Asymptotic perturbation series and stable levels

1. Premises

A series Σ eⱼgʲ is asymptotic to a function E(g) as g → 0⁺ if, for each fixed n, the difference between E(g) and the sum through gⁿ is O(gⁿ⁺¹). This means that it is bounded by a constant times gⁿ⁺¹ for small g; the constant may depend on n. We start from two premises.

(P1) For 0 ≤ g ≤ g₀, H(g) is a self-adjoint operator on a Hilbert space. A subspace D lies in the domain of every H(g), and on D

H(g) = H₀ + gH₁ + g²H₂.

Here H₀ = H(0), while H₁ and H₂ are independent of g and map D into D.

(P2) H₀ has an isolated, nondegenerate eigenvalue e₀ with a normalised eigenvector φ₀ in D. The reduced resolvent S, defined as zero on φ₀ and as the inverse of H₀ − e₀ on vectors orthogonal to φ₀, maps D into D.

Inner products are linear in their second argument. At each prompt marked "Predict", write down your answer before reading on.

2. The coefficients

Insert the formal series Σ eⱼgʲ and Σ φⱼgʲ into the eigenvalue equation. Choose ⟨φ₀, φⱼ⟩ = 0 for j ≥ 1, and set φ₋₁ = 0. The terms in gʲ give

(H₀ − e₀)φⱼ = −H₁φⱼ₋₁ − H₂φⱼ₋₂ + Σₖ eₖφⱼ₋ₖ,   (1)

where k runs from 1 to j.

Predict: which condition fixes eⱼ?

The left side is orthogonal to φ₀, so the right side must be too. Once it is, S solves the equation:

eⱼ = ⟨φ₀, H₁φⱼ₋₁ + H₂φⱼ₋₂⟩,
φⱼ = S(−H₁φⱼ₋₁ − H₂φⱼ₋₂ + Σₖ eₖφⱼ₋ₖ).   (2)

By induction every φⱼ lies in D, so the Rayleigh–Schrödinger coefficients exist to all orders.

3. The residual of a truncated series

Define the finite sums

Eₙ = e₀ + ge₁ + … + gⁿeₙ,   ψₙ = φ₀ + gφ₁ + … + gⁿφₙ.

Predict: what is the lowest power of g that can survive in (H(g) − Eₙ)ψₙ?

This vector is a polynomial in g. Its constant term is (H₀ − e₀)φ₀ = 0, and its coefficients of g through gⁿ vanish by (1). What remains is a finite sum Σ gʲχⱼ over j ≥ n + 1, with vectors χⱼ independent of g. The triangle inequality gives

‖(H(g) − Eₙ)ψₙ‖ ≤ Cₙgⁿ⁺¹,   Cₙ = Σ g₀ʲ⁻ⁿ⁻¹‖χⱼ‖.

Since ψₙ − φ₀ is orthogonal to φ₀, we have ‖ψₙ‖ ≥ 1. The unit vector uₙ = ψₙ/‖ψₙ‖ therefore has a residual

rₙ = ‖(H(g) − Eₙ)uₙ‖ ≤ Cₙgⁿ⁺¹.   (3)

The expectation value ⟨uₙ, H(g)uₙ⟩ is real, so the Cauchy–Schwarz inequality gives |Im Eₙ| ≤ rₙ. A polynomial of degree at most n that is O(gⁿ⁺¹) vanishes identically. Hence all the eⱼ are real.

4. From the residual to the spectrum

Predict: can rₙ be smaller than the distance from Eₙ to the spectrum?

By the spectral theorem, uₙ defines a probability measure μ on the spectrum of H(g), and

rₙ² = ∫ (λ − Eₙ)² dμ(λ).   (4)

On the spectrum the integrand is at least the square of that distance. The answer is therefore no:

dist(Eₙ, spec H(g)) ≤ rₙ ≤ Cₙgⁿ⁺¹.   (5)

The spectrum is closed, so it contains a point within rₙ of Eₙ.

Now let P be the spectral projection of H(g) for the interval [Eₙ − w, Eₙ + w], with w > 0. Outside this interval the integrand of (4) exceeds w², and the measure of the outside is ‖(1 − P)uₙ‖². Thus

‖(1 − P)uₙ‖ ≤ rₙ/w.   (6)

Choose w = gⁿ√g. Because uₙ tends to φ₀,

‖(1 − P)φ₀‖ ≤ ‖φ₀ − uₙ‖ + Cₙ√g → 0.

The spectral weight of the unperturbed state thus collects in an interval about Eₙ whose width shrinks faster than gⁿ. This is spectral concentration, and it follows from (P1) and (P2).

5. Stability

Predict: what must be added to turn (5) into a statement about one eigenvalue?

We must identify the spectral point that (5) supplies. Call the level stable if the following premise holds.

(P3) There is a δ > 0 such that, for all sufficiently small g > 0, the spectrum of H(g) in the window [e₀ − δ, e₀ + δ] consists of one nondegenerate eigenvalue E(g).

For fixed n, both Eₙ − e₀ and rₙ tend to zero, so |Eₙ − e₀| + rₙ ≤ δ for small g. The spectral point within rₙ of Eₙ then lies in the window, and by (P3) it is E(g). Hence, for every n,

|E(g) − Eₙ| ≤ rₙ ≤ Cₙgⁿ⁺¹.   (7)

Under (P1) to (P3), the Rayleigh–Schrödinger series is asymptotic to the eigenvalue.

The eigenvector is controlled too. Take w = δ/2 in (6). Once |Eₙ − e₀| ≤ δ/2, the interval lies inside the window, so the part of uₙ orthogonal to the eigenvector has norm at most 2rₙ/δ.

6. Zero radius, and loss of stability

Predict: does stability force the series to converge? Can (P3) be dropped from (7)?

One model answers both questions. Its vectors are pairs (c, v), with c a complex number and v(t) square integrable on t > 0. With f(t) = exp(−t/2) and a sign σ = ±1, set

H(g)(c, v) = (g⟨f, v⟩, (1 + σgt)v + gcf).

This is a real multiplication operator plus a symmetric operator of rank two, so it is self-adjoint. Let D consist of the pairs in which v is a polynomial times f. Then (P1) and (P2) hold with e₀ = 0, φ₀ = (1, 0) and S(c, v) = (0, v). The recursion (2) gives e₁ = 0, φ₁ = (0, −f) and e₂ = −1.

By Weyl's theorem, a finite-rank term leaves the essential spectrum unchanged. For g > 0 that spectrum is therefore the range of 1 + σgt over t ≥ 0. An eigenvector with eigenvalue E < 1 must have

v = −gcf/(1 + σgt − E),   c ≠ 0.   (8)

Take σ = +1. The essential spectrum is [1, ∞), and the first component of the eigenvalue equation becomes

E = −g² ∫ exp(−t)/(1 + gt − E) dt,   (9)

with t running from 0 to ∞. For E < 1 the left side increases with E and the right side decreases. The left side is the smaller at E = −g² and the larger at E = 0. There is thus a single root, it lies between these values, and the level is stable with δ = 1/2.

Put z = g/(1 − E). Then (9) reads

−E(1 − E)/g² = G(z),   G(z) = ∫ exp(−t)/(1 + zt) dt.

Expand 1/(1 + zt) as a finite geometric sum and use ∫ tʲexp(−t) dt = j!. For z > 0 this gives G(z) = Σ (−1)ʲ j! zʲ through order n, with a remainder of magnitude at most (n + 1)! zⁿ⁺¹. By the ratio test, the infinite series has radius zero.

Truncating the expansion of G(z) at order n leaves a remainder, whose magnitude is plotted against z on logarithmic axes for n = 0, 2, 4 and 8. As z → 0 each curve approaches a straight line of slope n + 1, as befits an asymptotic series, and at the left edge the highest order is the most accurate. As z grows the curves cross, and at z = 1 their order is reversed: the longest of these sums has the largest error.

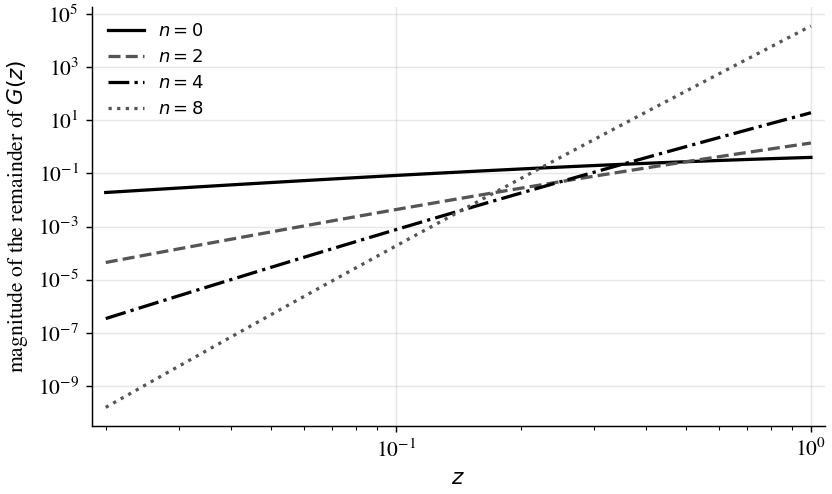

Suppose that Σ eⱼgʲ converged near g = 0 to an analytic function A(g) = −g² + …. Then z = g/(1 − A) would have slope 1 at the origin and an analytic inverse. Consequently −A(1 − A)/g² would be analytic in z. By (7), A and E have the same asymptotic series, so the Taylor series of this function would be Σ (−1)ʲ j! zʲ, which is a contradiction. The perturbation series has radius zero, yet it is asymptotic to E(g).

Now take σ = −1. The essential spectrum is (−∞, 1]. For any E < 1 the denominator in (8) vanishes at t = (1 − E)/g, where f is nonzero, so v is not square integrable. No eigenvalue lies below 1 for any g > 0. The series still locates the spectral concentration of section 4, but there is no eigenvalue near e₀ for it to approximate.

7. Illustration: a Born–Oppenheimer model of N₂

Assume that the nuclei move, without rotation, on a single electronic energy curve that is independent of their mass. Let the bond displacement x range over the whole real line, and assume the model curve

U(x) = ½Kx²(1 − ax + (7/12)a²x²).

With M the reduced mass, the nuclear Hamiltonian is −(ħ²/2M)d²/dx² + U(x). Let m be the electron mass, and define

κ = (m/M)^(1/4),   b = (ħ²/(mK))^(1/4),   ω = √(K/M).

Substitute x = κbq and divide by ħω. This gives H(g) with g = abκ and

H₀ = −½d²/dq² + ½q²,   H₁ = −q³/2,   H₂ = 7q⁴/24.

Since ħω = κ²ħ√(K/m), the term ħωeⱼgʲ is of order κʲ⁺². The series is thus the model's Born–Oppenheimer expansion in (m/M)^(1/4).

The potential is continuous and tends to +∞ in both directions, so H(g) is self-adjoint with a discrete spectrum. Let D be the finite combinations of oscillator states |j⟩. Both S and multiplication by q preserve D, so (P1) and (P2) hold with φ₀ = |0⟩ and e₀ = 1/2.

Predict: how can the second level be kept out of a window about 1/2?

Complete the square, with s = gq:

1 − s + (7/12)s² = 4/7 + (7/12)(s − 6/7)² ≥ 4/7.

Hence H(g) is bounded below by an oscillator of frequency 2/√7. By the min–max principle, its second eigenvalue, counted with multiplicity, is at least 3/√7 > 1. The window [0, 1] holds at most one eigenvalue for any g, and (5) puts one there for small g. This proves (P3) with δ = 1/2.

To evaluate (2), use q³|0⟩ = (3/(2√2))|1⟩ + (√3/2)|3⟩ and ⟨0|q⁴|0⟩ = 3/4. Then

e₁ = 0,   φ₁ = (3/(4√2))|1⟩ + (√3/12)|3⟩,   e₂ = −11/32 + 7/32 = −1/8.

By induction φⱼ has parity (−1)ʲ, so every odd eⱼ vanishes. Two more rounds of (2) give e₄ = 0.4271. Each φⱼ contains no state above |3j⟩, so the norms in (3) are finite sums.

Take atoms of mass 14 amu, so that M is half this mass, and the assumed model parameters K = 2000 N/m and a = 25 nm⁻¹. Then κ = 0.0941, g = 0.117 and ħω = 273.0 meV.

As a numerical value of E(g), take the lowest eigenvalue of the matrix of H(g) in the first 30 oscillator states, 0.4983729. The first 20 states give the same printed digits.

Predict: does going from n = 0 to n = 1 change the energy, the residual, or both?

n = 0:  E₀ = 0.5000000,  r₀ = 0.0807,  |E − E₀| = 0.00163
n = 1:  E₁ = 0.5000000,  r₁ = 0.0137,  |E − E₁| = 0.00163
n = 2:  E₂ = 0.4982913,  r₂ = 0.00168,  |E − E₂| = 8.17 × 10⁻⁵
n = 3:  E₃ = 0.4982913,  r₃ = 6.75 × 10⁻⁴,  |E − E₃| = 8.17 × 10⁻⁵
n = 4:  E₄ = 0.4983711,  r₄ = 2.79 × 10⁻⁴,  |E − E₄| = 1.84 × 10⁻⁶

The energy is unchanged because e₁ = 0, while the correction gφ₁ lowers the residual. Every row satisfies |Eₙ − 1/2| + rₙ < 1/2, so (7) applies at this value of g, and every error lies below its residual. Without any assumption that the series converges, the model's zero-point energy is ħωE₄ = 136.069 meV, with an error of at most ħωr₄ = 0.076 meV.